# Margin comments on the length of a momentum-controlled jet flame: the weightless jet

The formula under comment is

$$L_0=\frac{K\,d}{Z_s}\sqrt{\frac{\rho_0}{\rho_a}} .$$

Here $d$ is the tube bore, $\rho_0$ and $\rho_a$ are the densities of fuel and ambient air, and $K$ is the decay constant of a nonreacting round jet. $Z$ is the mass fraction of material that came from the tube, burned or not, and $Z_s$ is its stoichiometric value. The assumption examined is that gravity adds no momentum to the jet.

**"The momentum flux is conserved."** *This is where the assumption enters.*

Take a steady, upward jet with a uniform exit velocity $U_0$, in still air at uniform pressure apart from the hydrostatic part. Let the mean flow carry the fluxes. At the exit, the fuel and momentum fluxes are

$$m_0=\tfrac{\pi}{4}\rho_0U_0d^2,\qquad M_0=\tfrac{\pi}{4}\rho_0U_0^2d^2 .$$

The fuel-material flux stays $m_0$. The momentum flux $M$ obeys

$$\frac{dM}{dx}=g\int(\rho_a-\rho)\,2\pi r\,dr .$$

Setting the right side to zero gives $M=M_0$.

**"Hence $Z$ falls as $1/x$ on the axis."** *The missing lines.*

Absorb the variable density in a radius $\xi$ defined by $\rho\,r\,dr=\rho_a\,\xi\,d\xi$. Assume Gaussian profiles in $\xi$:

$$u=u_c\,e^{-\xi^2/b^2},\qquad Z=Z_c\,e^{-\xi^2/(\lambda b)^2},\qquad b=\beta x .$$

The two fluxes are then

$$M=\tfrac{\pi}{2}\rho_a b^2u_c^2,\qquad m_0=\pi\rho_a b^2u_cZ_c\frac{\lambda^2}{1+\lambda^2}.$$

Eliminating $u_c$ gives

$$Z_c=\frac{1+\lambda^2}{\lambda^2}\,\frac{m_0}{\beta x\sqrt{2\pi\rho_aM}} .$$

With $M=M_0$, the velocity cancels in $m_0/\sqrt{M_0}$, and

$$Z_c=K\frac dx\sqrt{\frac{\rho_0}{\rho_a}},\qquad K=\frac{1+\lambda^2}{2\sqrt2\,\lambda^2\beta}.$$

Setting $Z_c=Z_s$ returns $L_0$. Using the nonreacting $K$ for the flame is a premise: $\beta$ and $\lambda$ keep their values in the coordinate $\xi$.

**"Buoyancy is neglected."** *What the hot gas weighs.*

Let the flame burn from the tube exit onward, with fuel and air at the same initial temperature $T_a$. Assume fast chemistry, equal diffusivities, a constant heat capacity and no radiation. Evaluate the mean temperature at the mean $Z$. With $\tau$ the flame's temperature rise divided by $T_a$,

$$\frac{T}{T_a}-1=\begin{cases}\tau Z/Z_s, & Z\le Z_s,\\ \tau(1-Z)/(1-Z_s), & Z>Z_s.\end{cases}$$

In the weight term, treat the mixture as an ideal gas with the molar mass of air, so $\rho_a/\rho=T/T_a$. The change of radius then gives

$$\int(\rho_a-\rho)\,2\pi r\,dr=\rho_a\int\left(\frac{T}{T_a}-1\right)2\pi\xi\,d\xi .$$

For the Gaussian, $2\xi\,d\xi=-\lambda^2b^2\,dZ/Z$. To first order, use the undisturbed $Z_c=Z_sL_0/x$. For $x\le L_0$ the integral becomes

$$\pi\rho_a\lambda^2\beta^2\tau x^2\left[1+\frac{\ln(L_0/x)-Z_s(L_0/x-1)}{1-Z_s}\right].$$

Integrating from $0$ to $L_0$ gives the added momentum flux

$$\Delta M=\pi\rho_a g\lambda^2\beta^2\tau C L_0^3,\qquad C=\frac{8-9Z_s}{18(1-Z_s)} .$$

**"The length does not depend on exit velocity."** *The first correction restores the dependence.*

Divide by $M_0$ and eliminate $\beta$ through $K$:

$$\varepsilon=\frac{\Delta M}{M_0}=\frac{(1+\lambda^2)^2}{2\lambda^2}\,\frac{\tau C}{Z_s^2}\,\frac{gL_0}{U_0^2}.$$

Since $Z_c\propto 1/(x\sqrt M)$, the tip satisfies $L\sqrt{M(L)/M_0}=L_0$. Therefore, to first order in $\varepsilon$,

$$L=L_0\left(1-\frac{\varepsilon}{2}\right).$$

The added momentum draws in more air, so the upward flame is shorter. For a downward jet $g$ changes sign, and the same first-order term lengthens the flame.

**"For silane, insert the numbers."** *A broken tube of 1 mm bore.*

The reaction is $\mathrm{SiH_4+2O_2\to SiO_2+2H_2O}$. Model air is assumed to contain a mole fraction 0.21 of oxygen, the rest being nitrogen. At equal temperature and pressure, ideal-gas densities follow the molar masses:

| Quantity | Value |
|---|---:|
| $\rho_0/\rho_a$ | 1.11 |
| $Z_s$ | 0.105 |
| $L_0$, with assumed $K=$ 5 | 50.4 mm |

For the correction, assume $\lambda=$ 1.2, $\tau=$ 6 and $U_0=$ 100 m/s, with $g=$ 9.81 m/s². Then $\varepsilon=$ 0.0245. The flame shortens by 1.23 %, or 0.618 mm.

The integral for $\Delta M$ includes the stretch $x<Z_sL_0$, where the power law gives $Z_c>1$. That stretch supplies 0.20 % of $C$.

Because $\varepsilon\propto U_0^{-2}$, the first-order shortening reaches one tenth of $L_0$ at $U_0=$ 35.0 m/s. These lengths and speeds belong to the model with the assumed parameters.

The upward and downward flame lengths close in on $L_0$ from opposite sides as the exit velocity rises. Both are the first-order results for silane, plotted against $U_0$ with $d=$ 1 mm, $K=$ 5, $\lambda=$ 1.2 and $\tau=$ 6 held fixed. The vertical line marks the speed at which the upward flame is one tenth shorter than $L_0$.

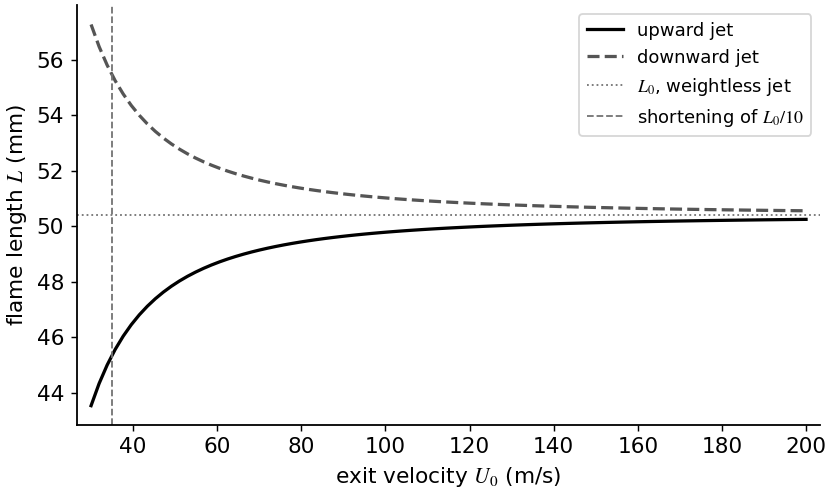

